Negative-energy Coulomb ladder terms of a two-electron atom: unprojected Dirac-Coulomb theory and the QED ladder

PROBLEM

Two electrons move in the field of a fixed point nucleus of charge Z and are in a spin-singlet state. Find, to order α³ hartree, the energy terms in which two successive Coulomb exchanges between the electrons pass through states with one negative-energy electron (+− and −+, together called +−) or two (−−). Treat (a) the unprojected Dirac-Coulomb equation and (b) the QED ladder. Compare them with the α³ term of the no-pair ladder, and evaluate all terms for Zn²⁸⁺.

RESULT TO BE PROVED

With ⟨δ(r₁₂)⟩ taken in the nonrelativistic state and in atomic units, the terms in hartree are

no-pair (++), both theories: −(π/2 + 5/3) α³ ⟨δ(r₁₂)⟩
+−, Dirac-Coulomb: +π α³ ⟨δ(r₁₂)⟩
−−, Dirac-Coulomb: +(5/3 − π/2) α³ ⟨δ(r₁₂)⟩
+−, QED ladder: 0
−−, QED ladder: +(π/2 − 5/3) α³ ⟨δ(r₁₂)⟩

The three Dirac-Coulomb terms add to zero. The QED ladder terms add to −(10/3) α³ ⟨δ(r₁₂)⟩.

PREMISES AND CONVENTIONS

P1. Until Step 9 the units are ħ = c = m = 1, with m the electron mass. Momenta are in units of mc and energies in units of mc². The rest energy is included. The electron repulsion is V = α/r₁₂, with Fourier transform V(q) = 4πα/q².

P2. hᵢ is the Dirac Hamiltonian of electron i in the nuclear field. Λ₊ and Λ₋ project on its positive-energy states (bound states included) and its negative-energy states. Products of two projectors define the sectors ++, +−, −+ and −−. The operator h₁ + h₂ does not couple different sectors.

P3. The coupling between the ++ sector and the other sectors is kept to second order in V.

P4. The leading term in α at fixed Z is sought. Momenta in the bound state are of order Zα and are called soft; momenta of order 1 are called hard. In hard intermediate states the nuclear field is dropped. The reference state is φ(r₁,r₂)χ, where φ is the normalised nonrelativistic space function, symmetric in the electrons, and χ is the singlet built from upper spinor components. Inside the hard loop φ is represented by its soft momenta, and the level energy by 2.

P5. The QED ladder contains repeated, uncrossed, instantaneous Coulomb exchanges with Feynman propagators. Crossed exchanges, transverse photons and radiative corrections are not part of it.

SOLUTION

Step 1. The two wave equations

The unprojected Dirac-Coulomb equation is

(E − h₁ − h₂)Φ = VΦ.

Because the four sector projectors add to the unit operator, its component in sector s reads

(E − h₁ − h₂)Φₛ = ηₛ Λₛ V Φ, with ηₛ = 1 in every sector.

In the QED ladder the electrons carry energies E/2 + ω and E/2 − ω. An instantaneous exchange does not depend on ω, so the Bethe-Salpeter equation can be integrated over ω. The equal-time function then obeys

Φ = K V Φ, K = (i/2π) ∫ dω S₁(E/2 + ω) S₂(E/2 − ω),

S(z) = Λ₊/(z − h + i0) + Λ₋/(z − h − i0).

The integral runs over the real axis. It is evaluated between eigenstates of h₁ and h₂ with energies a and b.

Sector ++. The poles lie at ω = a − E/2 − i0 and ω = E/2 − b + i0, one in each half plane. Closing the contour below gives −2πi/(E − a − b). Multiplication by i/2π gives K = +1/(E − a − b).

Sector −−. The poles lie at ω = a − E/2 + i0 and ω = E/2 − b − i0. The first has moved to the upper half plane. Closing the contour above gives +2πi/(E − a − b), hence K = −1/(E − a − b).

Sector +−. The poles lie at ω = a − E/2 − i0 and ω = E/2 − b − i0, both in the lower half plane. The integrand falls as 1/ω², so the contour can be closed above, where there is no pole. Hence K = 0. For −+ both poles lie in the upper half plane, and closing below gives K = 0 as well.

The ladder therefore obeys the same sector equation as before, with

η₊₊ = 1, η₊₋ = η₋₊ = 0, η₋₋ = −1.

Step 2. Elimination of the negative-energy sectors

Let Φ₀ be the normalised no-pair state, with (E₀ − h₁ − h₂ − Λ₊₊VΛ₊₊)Φ₀ = 0. To first order in the coupling, a sector s other than ++ has the component

Φₛ = ηₛ (E₀ − h₁ − h₂)⁻¹ Λₛ V Φ₀.

Insert this in the ++ equation and take the inner product with Φ₀. The no-pair operator acting to the left gives E − E₀, so

ΔEₛ = ηₛ ⟨Φ₀| V Λₛ (E₀ − h₁ − h₂)⁻¹ Λₛ V |Φ₀⟩.

The two theories thus share one matrix element per sector and differ in the factor ηₛ.

Step 3. Reduction to a contact density

Let the intermediate electrons have momenta p₁ and p₂. The space part of VΦ₀ is

∫ d³q/(2π)³ V(q) φ(p₁ − q, p₂ + q).

For hard p₁ the soft function φ restricts q to the neighbourhood of p₁. V(q) can then be taken outside as V(p), with p = p₁. The remaining integral over q sets r₁ = r₂ and gives

f(P) = ∫ d³R exp(−iP·R) φ(R,R), P = p₁ + p₂.

Since P is soft, p₂ = −p to leading order. The square of the amplitude contains |f(P)|², and Parseval's theorem gives

∫ d³P/(2π)³ |f(P)|² = ∫ d³R |φ(R,R)|² = ⟨δ(r₁₂)⟩.

Hence ΔEₛ = ηₛ Iₛ ⟨δ(r₁₂)⟩, with

Iₛ = ∫ d³p/(2π)³ V(p)² Mₛ/Dₛ.

Mₛ is the expectation value of the sector projector in χ, and Dₛ is 2 minus the energy of the intermediate pair. The radial measure is

d³p V(p)²/(2π)³ → (4πp² dp/8π³)(16π²α²/p⁴) = 8α² dp/p².

The +− denominator needs a check, because the unprojected equation has +− states degenerate with the bound level. For free electrons |E(p₁) − E(p₂)| ≤ |p₁ + p₂| = |P|. A +− pair with energy 2 therefore needs |P| ≥ 2, which is hard. Soft P keeps the pair energy near 0 and the denominator near 2, so the degenerate states do not enter this leading term.

Step 4. Projectors and denominators

With E now denoting √(1 + p²), the free projectors are

Λ±(p) = ½[1 ± (α·p + β)/E],

where the bold-type role of α in α·p is played by the three Dirac matrices. These matrices connect upper with lower components, and β equals 1 on upper components. Between upper spinors the projector therefore reduces to the spin-independent number ½(1 ± 1/E), the same for p and −p. This gives

M₊₊ = (E + 1)²/(4E²), D₊₊ = 2 − 2E

M₊₋ + M₋₊ = 2(E + 1)(E − 1)/(4E²) = p²/(2E²), D₊₋ = D₋₊ = 2

M₋₋ = (E − 1)²/(4E²), D₋₋ = 2 + 2E

Write Iₛ = α² ∫ Fₛ dp, with F₊₋ containing both mixed sectors. Using p² = (E − 1)(E + 1),

F₊₋ = (8/p²)(p²/2E²)(1/2) = 2/E²

F₋₋ = (E − 1)²/[p²E²(E + 1)] = (E − 1)/[E²(E + 1)²]

F₊₊ = −(E + 1)²/[p²E²(E − 1)] = −(E + 1)³/(E²p⁴)

Step 5. The +− integral

I₊₋ = 2α² ∫₀^∞ dp/(1 + p²) = πα².

Near p = 0 the integrand is finite, so momenta of order Zα supply a part of relative order Zα. The leading term comes from hard momenta, as P4 requires.

Step 6. The −− integral

Put p = tan θ. Then E = 1/cos θ and dp = dθ/cos²θ, so

I₋₋ = α² ∫₀^{π/2} cos θ (1 − cos θ)/(1 + cos θ)² dθ.

Now put u = tan(θ/2), with cos θ = (1 − u²)/(1 + u²) and dθ = 2 du/(1 + u²). The factors are

1 − cos θ = 2u²/(1 + u²), 1 + cos θ = 2/(1 + u²).

Their combination gives

I₋₋ = α² ∫₀¹ u²(1 − u²)/(1 + u²) du
= α² ∫₀¹ [2 − u² − 2/(1 + u²)] du
= α² (2 − 1/3 − π/2)
= α² (5/3 − π/2).

The bracket is 0.0959, a positive number. This agrees with the sign of the integrand, which is nowhere negative.

Step 7. The no-pair integral

F₊₊ is singular at p = 0, where the ladder joins the nonrelativistic problem. Place a boundary λ between soft and hard momenta, Zα ≪ λ ≪ 1, and integrate the hard part from λ to infinity.

The three integrands have a simple sum. First,

F₊₊ + F₋₋ = [(E − 1)³ − (E + 1)³]/(E²p⁴) = −(6E² + 2)/(E²p⁴).

Adding F₊₋ = 2p⁴/(E²p⁴) and using p⁴ = E⁴ − 2E² + 1,

F₊₊ + F₊₋ + F₋₋ = (2E⁴ − 10E²)/(E²p⁴) = (2E² − 10)/p⁴ = 2/p² − 8/p⁴.

The integral of the right side from λ to infinity is 2/λ − 8/(3λ³). It has no part independent of λ. The +− and −− integrals converge at p = 0, so replacing their lower limit 0 by λ changes them by terms that vanish with λ. Therefore

∫ F₊₊ dp (from λ) = 2/λ − 8/(3λ³) − π − (5/3 − π/2) + O(λ)
= 2/λ − 8/(3λ³) − (π/2 + 5/3) + O(λ).

It remains to identify the λ-independent number with the α³ term of the no-pair ladder. In the soft region the no-pair Hamiltonian is expanded in even powers of 1/c. In atomic units this is an expansion in α², and the boundary enters as λ/α. Soft terms have the form α²ⁿ(λ/α)ʲ, possibly with logarithms of λ/α. Such a term is of order α³ when j = 2n − 3. This j is odd and hence not zero, so each soft α³ term carries a power of λ. These powers cancel those of the hard part, since the boundary is arbitrary. The part of order α³ that is free of λ comes from the hard integral:

I₊₊ → −α² (π/2 + 5/3).

Step 8. Sum of the QED ladder as an independent check

The QED ladder needs F₊₊ − F₋₋:

F₊₊ − F₋₋ = −[(E + 1)³ + (E − 1)³]/(E²p⁴) = −(2E² + 6)/(Ep⁴) = −2(p² + 4)/(p⁴E).

With t = E/p one has dt/dp = −1/(p²E) and 1/p² = t² − 1. Therefore

(F₊₊ − F₋₋) dp = (8t² − 6) dt,

and an antiderivative is 8t³/3 − 6t. At p → ∞, t = 1 and the antiderivative is 8/3 − 6 = −10/3. At p = λ it is an odd function of λ and has no λ-independent part. The constant is −10/3, in agreement with

−(π/2 + 5/3) − (5/3 − π/2) = −10/3.

Step 9. Return to atomic units

The atomic unit of length is 1/α in the present units, so a density acquires the factor α³. The energy unit mc² equals α⁻² hartree. Hence

α² ⟨δ(r₁₂)⟩ (units of P1) = α² · α³ · α⁻² ⟨δ(r₁₂)⟩ (atomic units) = α³ ⟨δ(r₁₂)⟩ hartree.

Multiplying Iₛ by ηₛ from Step 1 gives the five terms stated at the start.

For the unprojected equation, the negative-energy terms add to

π + 5/3 − π/2 = π/2 + 5/3

in units of α³⟨δ(r₁₂)⟩. They cancel the no-pair term. In the QED ladder the +− term is absent and the −− term is reversed. The negative-energy part of the unprojected equation exceeds that of the QED ladder by

(π/2 + 5/3) − (π/2 − 5/3) = 10/3

in the same units.

NUMERICAL ILLUSTRATION: Zn²⁸⁺

The ion has Z = 30 and two electrons. As a model of its ground state take the product of two hydrogenic 1s functions in atomic units,

φ(r₁,r₂) = (Z³/π) exp[−Z(r₁ + r₂)].

The contact density is

⟨δ(r₁₂)⟩ = ∫₀^∞ 4πR² (Z³/π)² exp(−4ZR) dR
= (4Z⁶/π) · 2/(4Z)³
= Z³/(8π).

Every term is therefore a coefficient C times one common energy:

ΔE = C (Zα)³/(8π) hartree.

For this model Zα = 0.219, the contact density is 1070 atomic units, and the common energy is 11.4 meV. The contributions are:

no-pair (++), both theories: −36.8 meV
+−, Dirac-Coulomb: 35.7 meV
−−, Dirac-Coulomb: 1.09 meV
+−, QED ladder: 0 meV
−−, QED ladder: −1.09 meV

The first three entries cancel. The no-pair and QED −− entries add to −37.9 meV, which is the −10/3 term.

Test of the scaling. The radial integral for the contact density is evaluated by quadrature at Z = 30 and again at Z = 15. The two densities have the ratio 8.000, which is 2³. With α fixed, each energy changes by this same ratio, as (Zα)³ requires. At the lower charge the +− Dirac-Coulomb term is 4.46 meV.

The loop integrals also show how the momenta are distributed at this charge. The share of the +− integral from p < Zα is

(2/π) arctan(Zα) = 13.7 %,

and the corresponding share of the −− integral is 0.434 %. In these parts the loop momentum is not hard compared with the momenta of the bound state. The energies listed are the α³ terms for the model state, under premises P1 to P5.

The share of the +− and −− loop integrals that comes from momenta below a limit p is plotted against this limit, with Zα marked for Z = 30. At the mark the −− curve has hardly left zero, while the +− curve has already risen visibly. The −− integral also reaches half of its full value at a higher momentum than the +− integral.

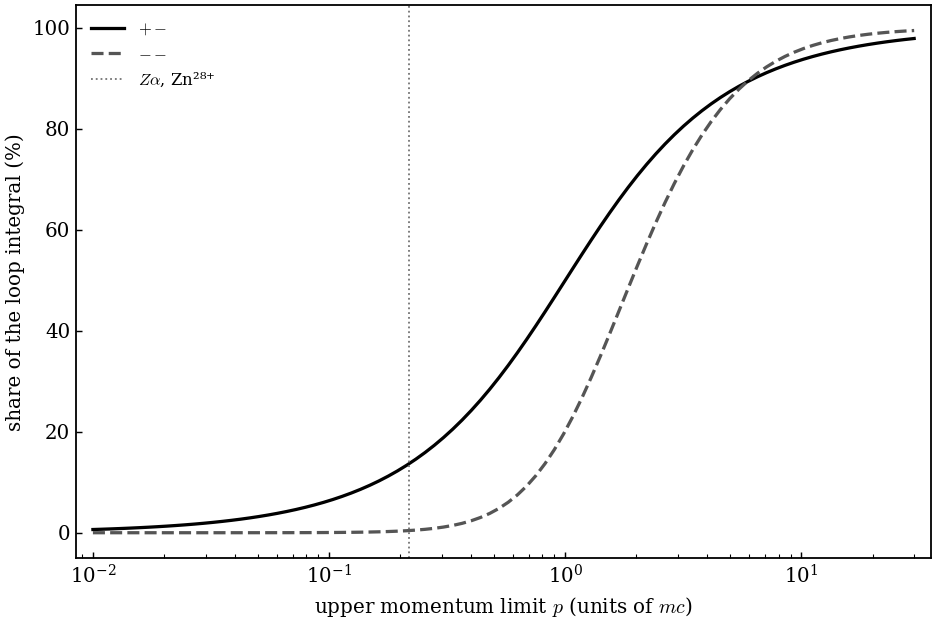

